\section*{When water favours debonding of an adhesive from a lid}

Water favours debonding when replacing a unit area of adhesive--lid contact by two water-covered faces lowers the Gibbs energy. Let $a$, $s$ and $w$ denote adhesive, solid lid and liquid water, and let the superscripts $d$ and $p$ denote the dispersive and polar parts of a surface energy. The work required for the replacement, per unit area, will be shown to be
\begin{equation}
\begin{aligned}
W={}&2\left(\sqrt{\gamma_a^d}-\sqrt{\gamma_w^d}\right)\left(\sqrt{\gamma_s^d}-\sqrt{\gamma_w^d}\right)\\
&+2\left(\sqrt{\gamma_a^p}-\sqrt{\gamma_w^p}\right)\left(\sqrt{\gamma_s^p}-\sqrt{\gamma_w^p}\right),
\end{aligned}
\label{eq:main}
\end{equation}
and the criterion for water-driven debonding is $W<0$. At each prompt marked \textbf{Predict}, cover the lines below it and write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Temperature and pressure are constant. Liquid water is present in a reservoir, and water entering the opened gap is in the same bulk state as water in the reservoir.
\item The adhesive and the lid keep their bulk composition. Their faces are flat and uniform. No external load acts, and no elastic energy is stored or released.
\item Debonding advances as a straight front of fixed length. Far behind the front, the gap is wide enough that its two faces do not interact.
\item Each material has a surface energy $\gamma_i=\gamma_i^d+\gamma_i^p$ with non-negative parts, and these parts have the same values in every pairing. The symbol $\gamma_i$ refers to a bare surface, without an adsorbed film.
\item The work of adhesion between two materials follows the geometric-mean rule stated in Section 3.
\end{enumerate}

The symbol $\gamma_{ij}$ is the Gibbs energy per unit area of the interface between $i$ and $j$. Work done on the system is counted as positive. A positive $W$ therefore means that separation in water costs work, and a negative $W$ means that separation can deliver work.

\subsection*{2. The energy balance at the front}

Let the front advance so that an area $dA$ of bonded contact becomes separated.

\textbf{Predict.} Which interfaces gain area, which one loses area, and does the front itself contribute?

The adhesive--water interface gains $dA$, and so does the lid--water interface. The adhesive--lid interface loses $dA$. The front keeps its length and its local structure while it moves, so its own energy is the same before and after. The bulk terms also cancel: the two solids keep their state, and the water that fills the gap comes from a reservoir in the same state. What remains is
\begin{equation}
dG=\left(\gamma_{aw}+\gamma_{sw}-\gamma_{as}\right)dA .
\label{eq:dG}
\end{equation}

At constant temperature and pressure, the reversible work done on the system, apart from expansion work against the surrounding pressure, equals the change in Gibbs energy. The work of adhesion in water is therefore
\begin{equation}
W=\frac{dG}{dA}=\gamma_{aw}+\gamma_{sw}-\gamma_{as}.
\label{eq:balance}
\end{equation}

\textbf{Predict.} What does the second law say about the direction of change when $W$ is negative?

A spontaneous change at constant temperature and pressure lowers $G$. For $W<0$, an advance of the front with $dA>0$ gives $dG<0$, so debonding is favoured. For $W>0$, the same advance raises $G$, and the reverse motion, in which water leaves and the bond closes, is favoured. For $W=0$ the two states have equal Gibbs energy. This reading of the sign needs premises 1 to 3 and makes no use of the geometric-mean rule.

\subsection*{3. From pair adhesion to interfacial energy}

The three interfacial energies in Eq.~\eqref{eq:balance} must now be expressed through the surface energies of the separate materials. Consider first a contact between $i$ and $j$ that is separated in vacuum. Two bare surfaces appear and one interface disappears, so the dry work of adhesion is
\begin{equation}
W_{ij}=\gamma_i+\gamma_j-\gamma_{ij}.
\label{eq:dupre}
\end{equation}
Premise 5 supplies a model for the same quantity:
\begin{equation}
W_{ij}=2\sqrt{\gamma_i^d\gamma_j^d}+2\sqrt{\gamma_i^p\gamma_j^p}.
\label{eq:rule}
\end{equation}
Dispersive parts couple to dispersive parts, and polar parts to polar parts. The factor 2 is fixed by the case $i=j$: separating a material from itself creates two surfaces of energy $\gamma_i$, and Eq.~\eqref{eq:rule} indeed gives $W_{ii}=2\gamma_i^d+2\gamma_i^p=2\gamma_i$.

Solving Eq.~\eqref{eq:dupre} for $\gamma_{ij}$ and inserting Eq.~\eqref{eq:rule} gives
\begin{equation}
\gamma_{ij}=\gamma_i^d+\gamma_i^p+\gamma_j^d+\gamma_j^p-2\sqrt{\gamma_i^d\gamma_j^d}-2\sqrt{\gamma_i^p\gamma_j^p}.
\label{eq:long}
\end{equation}

\textbf{Predict.} Collect the dispersive terms of Eq.~\eqref{eq:long}. Which elementary algebraic form do they have?

They form a perfect square, and so do the polar terms. It is therefore useful to give each material two coordinates, the square roots of its parts:
\begin{equation}
\mathbf a=(a_1,a_2)=\left(\sqrt{\gamma_a^d},\sqrt{\gamma_a^p}\right),
\label{eq:coords}
\end{equation}
with $\mathbf s=(s_1,s_2)$ and $\mathbf w=(w_1,w_2)$ defined in the same way. Index 1 is dispersive and index 2 is polar. Each material is now a point in a plane, and its surface energy is the squared distance of that point from the origin. For the adhesive and water, Eq.~\eqref{eq:long} becomes
\begin{equation}
\gamma_{aw}=(a_1-w_1)^2+(a_2-w_2)^2=|\mathbf a-\mathbf w|^2 .
\label{eq:square}
\end{equation}
The other two pairs give $\gamma_{sw}=|\mathbf s-\mathbf w|^2$ and $\gamma_{as}=|\mathbf a-\mathbf s|^2$. Within this model no interfacial energy is negative, and an interfacial energy vanishes when the two points coincide.

\subsection*{4. Combining the three interfaces}

Insert the three squared distances into Eq.~\eqref{eq:balance}. The two components never mix, so one component can be treated at a time. For component $k=1$ or $2$ the contribution is
\begin{equation}
W_k=(a_k-w_k)^2+(s_k-w_k)^2-(a_k-s_k)^2 .
\label{eq:component}
\end{equation}

\textbf{Predict.} Which of the squares $a_k^2$, $s_k^2$ and $w_k^2$ survive when the brackets are expanded?

The expansion reads
\begin{equation}
\begin{aligned}
W_k={}&a_k^2-2a_kw_k+w_k^2+s_k^2-2s_kw_k+w_k^2\\
&-a_k^2+2a_ks_k-s_k^2 .
\end{aligned}
\end{equation}
The terms $a_k^2$ and $s_k^2$ cancel, because each solid has one face before separation and one face after it. The term $w_k^2$ appears twice, because water gains two faces. Hence
\begin{equation}
W_k=2\left(w_k^2-a_kw_k-s_kw_k+a_ks_k\right)=2(a_k-w_k)(s_k-w_k).
\label{eq:factor}
\end{equation}
The last step is a factorisation: multiplying out $(a_k-w_k)(s_k-w_k)$ returns the four terms in the bracket. Adding both components gives
\begin{equation}
W=2(a_1-w_1)(s_1-w_1)+2(a_2-w_2)(s_2-w_2).
\label{eq:result}
\end{equation}
With the coordinates written out as square roots, this is Eq.~\eqref{eq:main}. The expression is unchanged when $a$ and $s$ are exchanged, as it must be, since Eq.~\eqref{eq:balance} treats the two solids alike.

\subsection*{5. Reading the sign}

\textbf{Predict.} Where must $w_k$ lie relative to $a_k$ and $s_k$ for component $k$ to favour debonding?

The product in Eq.~\eqref{eq:factor} is negative when its factors have opposite signs. This happens when $w_k$ lies strictly between $a_k$ and $s_k$. If $w_k$ is larger than both, or smaller than both, the component resists debonding. If $w_k$ equals one of them, the component contributes nothing.

A sum of two terms can be negative only if at least one term is negative. Water-driven debonding therefore requires that water lie strictly between adhesive and lid in at least one component. This condition is necessary but not sufficient, because a larger positive term from the other component can outweigh the negative one.

Two materials with the same coordinates give a useful check. For $\mathbf a=\mathbf s$, Eq.~\eqref{eq:result} becomes $W=2|\mathbf a-\mathbf w|^2\ge 0$. Water does not favour the separation of two like materials in this model.

\subsection*{6. The criterion as a circle}

Equation~\eqref{eq:result} is twice the scalar product of $\mathbf a-\mathbf w$ and $\mathbf s-\mathbf w$. It is negative when the lines from the water point to the other two points enclose an obtuse angle.

\textbf{Predict.} Hold $\mathbf a$ and $\mathbf s$ fixed. On which curve must $\mathbf w$ lie for the angle to be a right angle?

Let $\mathbf m=(\mathbf a+\mathbf s)/2$ be the midpoint and $\mathbf h=(\mathbf a-\mathbf s)/2$ half the difference, so that $\mathbf a=\mathbf m+\mathbf h$ and $\mathbf s=\mathbf m-\mathbf h$. Then
\begin{equation}
W=2(\mathbf m-\mathbf w+\mathbf h)\cdot(\mathbf m-\mathbf w-\mathbf h)
=2\left(|\mathbf w-\mathbf m|^2-|\mathbf h|^2\right).
\label{eq:circle}
\end{equation}
The curve $W=0$ is the circle whose diameter joins the adhesive point to the lid point. Inside the circle $W<0$, and outside it $W>0$. Both components now enter a single test: compare the distance from the water point to the midpoint with the radius $|\mathbf h|$.

The circle also sets a lower bound. The first term in Eq.~\eqref{eq:circle} is never negative, and $|\mathbf h|^2=\gamma_{as}/4$, so
\begin{equation}
W\ge-\tfrac12\gamma_{as}.
\label{eq:bound}
\end{equation}
Equality holds for a liquid whose point is the midpoint. The energy that a liquid can release by separating the bond is thus at most half the energy of the original interface.

\subsection*{7. The same balance through contact angles}

Suppose that a water drop on each solid has a contact angle $\theta_i$ between $0^\circ$ and $180^\circ$, measured through the water. With bare, flat and undeformed solid surfaces, Young's equation reads
\begin{equation}
\gamma_i=\gamma_{iw}+\gamma_w\cos\theta_i,\qquad i=a,s .
\label{eq:young}
\end{equation}

\textbf{Predict.} Use Eq.~\eqref{eq:young} to remove $\gamma_{aw}$ and $\gamma_{sw}$ from Eq.~\eqref{eq:balance}. Which dry quantity appears?

The substitution gives
\begin{equation}
\begin{aligned}
W&=\gamma_a+\gamma_s-\gamma_{as}-\gamma_w(\cos\theta_a+\cos\theta_s)\\
&=W_{as}-\gamma_w(\cos\theta_a+\cos\theta_s),
\end{aligned}
\label{eq:angles}
\end{equation}
where Eq.~\eqref{eq:dupre} identifies the dry work of adhesion $W_{as}$. Water lowers the work of adhesion when the sum of the cosines is positive. Since
\begin{equation}
\cos\theta_a+\cos\theta_s=2\cos\frac{\theta_a+\theta_s}{2}\cos\frac{\theta_a-\theta_s}{2}
\end{equation}
and the last factor is positive for angles in the stated range, the condition is $\theta_a+\theta_s<180^\circ$. Debonding demands more: the reduction must exceed the whole of $W_{as}$. A bond weakened by water and a bond that water separates are thus two different cases.

\subsection*{8. How polar must the lid be?}

Fix the adhesive, the water and the dispersive part of the lid, and let the polar coordinate $s_2$ of the lid vary. Equation~\eqref{eq:result} is linear in $s_2$, with slope $2(a_2-w_2)$.

\textbf{Predict.} The adhesive is less polar than water, $a_2<w_2$. Does a more polar lid raise or lower $W$?

The slope is negative, so a more polar lid lowers $W$. Setting $W=0$ and moving the dispersive product to the other side gives
\begin{equation}
(w_2-a_2)(s_2-w_2)=(a_1-w_1)(s_1-w_1).
\end{equation}
Division by the positive factor $w_2-a_2$ yields the critical coordinate
\begin{equation}
s_2^*=w_2+\frac{(a_1-w_1)(s_1-w_1)}{w_2-a_2}.
\label{eq:threshold}
\end{equation}
If $s_2^*\ge0$, the criterion $W<0$ is equivalent to
\begin{equation}
\gamma_s^p>\left(s_2^*\right)^2 .
\label{eq:lid}
\end{equation}
If $s_2^*<0$, every allowed polar part of the lid gives $W<0$. When adhesive and water have equal dispersive parts, the fraction in Eq.~\eqref{eq:threshold} vanishes and the critical lid is exactly as polar as water.

\subsection*{9. Illustration: a silicone-type adhesive on a gold-plated lid}

Take a model package in which a weakly polar, silicone-type adhesive joins a gold-plated lid and liquid water reaches the edge of the bond. All six surface-energy parts in the table are assumed parameters of this model, in mJ/m$^2$.

\begin{center}
\begin{tabular}{lcc}
Model material & Dispersive part & Polar part\\
\hline
Adhesive $a$ & 20 & 1\\
Lid $s$ & 40 & 10\\
Water $w$ & 22 & 50
\end{tabular}
\end{center}

\textbf{Predict.} Use the table to find the sign of each component before calculating its size.

The dispersive part of water lies between those of adhesive and lid, so the dispersive term is negative. The polar part of water exceeds both of the others, so the polar term is positive. Equation~\eqref{eq:factor} gives a dispersive contribution of -0.713 mJ/m$^2$ and a polar contribution of 47.461 mJ/m$^2$. Their sum is the work of adhesion in water,
\begin{equation}
W=46.748\ \mathrm{mJ/m^2}.
\end{equation}
The sum is positive, so water does not favour debonding of this model interface.

The circle confirms the sign. The squared distance from the water point to the midpoint is 25.401 mJ/m$^2$, and the squared radius is 2.027 mJ/m$^2$. The water point lies outside the circle, and twice the difference reproduces $W$.

The contact-angle form shows what water does to the bond. From Eq.~\eqref{eq:rule}, the dry work of adhesion is 62.893 mJ/m$^2$. Equation~\eqref{eq:young} gives model contact angles of 102.8$^\circ$ on the adhesive and 63.6$^\circ$ on the lid. Their sum is below $180^\circ$, so water weakens the bond, here by 16.145 mJ/m$^2$, without making separation favourable.

\textbf{Predict.} Must the polar part of the lid rise or fall before water favours debonding?

It must rise, because the adhesive is less polar than water. With the other five parameters held fixed, Eq.~\eqref{eq:threshold} places the boundary at
\begin{equation}
\gamma_s^p=49.2\ \mathrm{mJ/m^2}.
\end{equation}
The model lid, with a polar part of 10 mJ/m$^2$, lies below this boundary. A lid surface above it would give $W<0$, and water would then favour debonding.

The polar part $\gamma_s^p$ of the lid is varied in the plot, which shows the work of adhesion in water and in the dry state. The dispersive and polar parts stay at 20 and 1 mJ/m$^2$ for the adhesive and at 22 and 50 mJ/m$^2$ for water, and the dispersive part of the lid stays at 40 mJ/m$^2$. As the lid becomes more polar, the dry bond grows stronger, while $W$ falls and changes sign at the boundary.

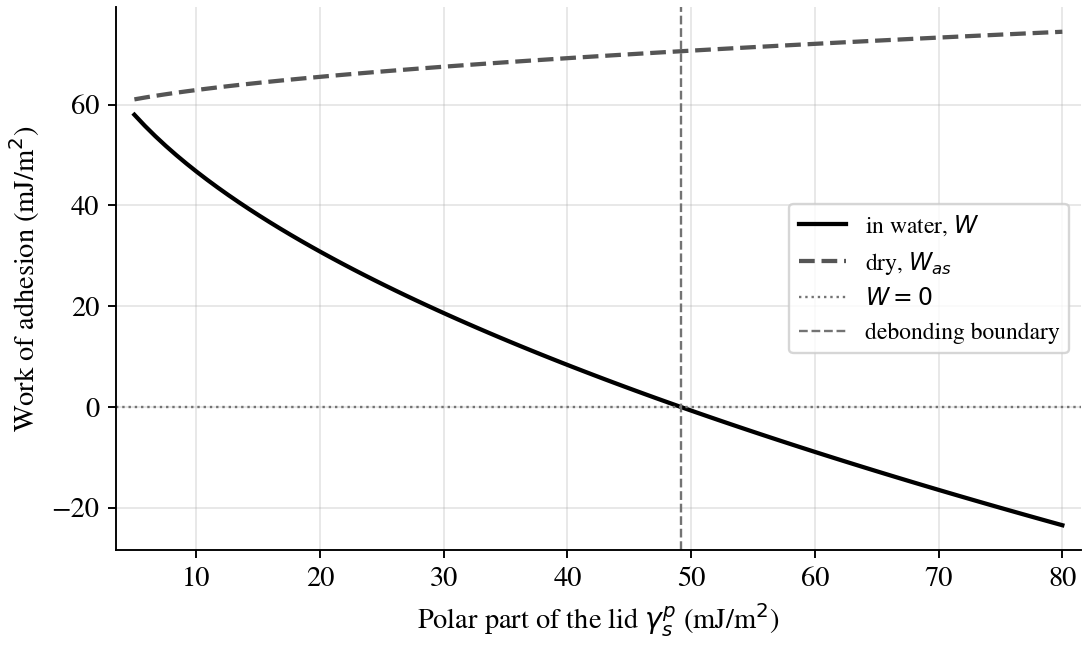

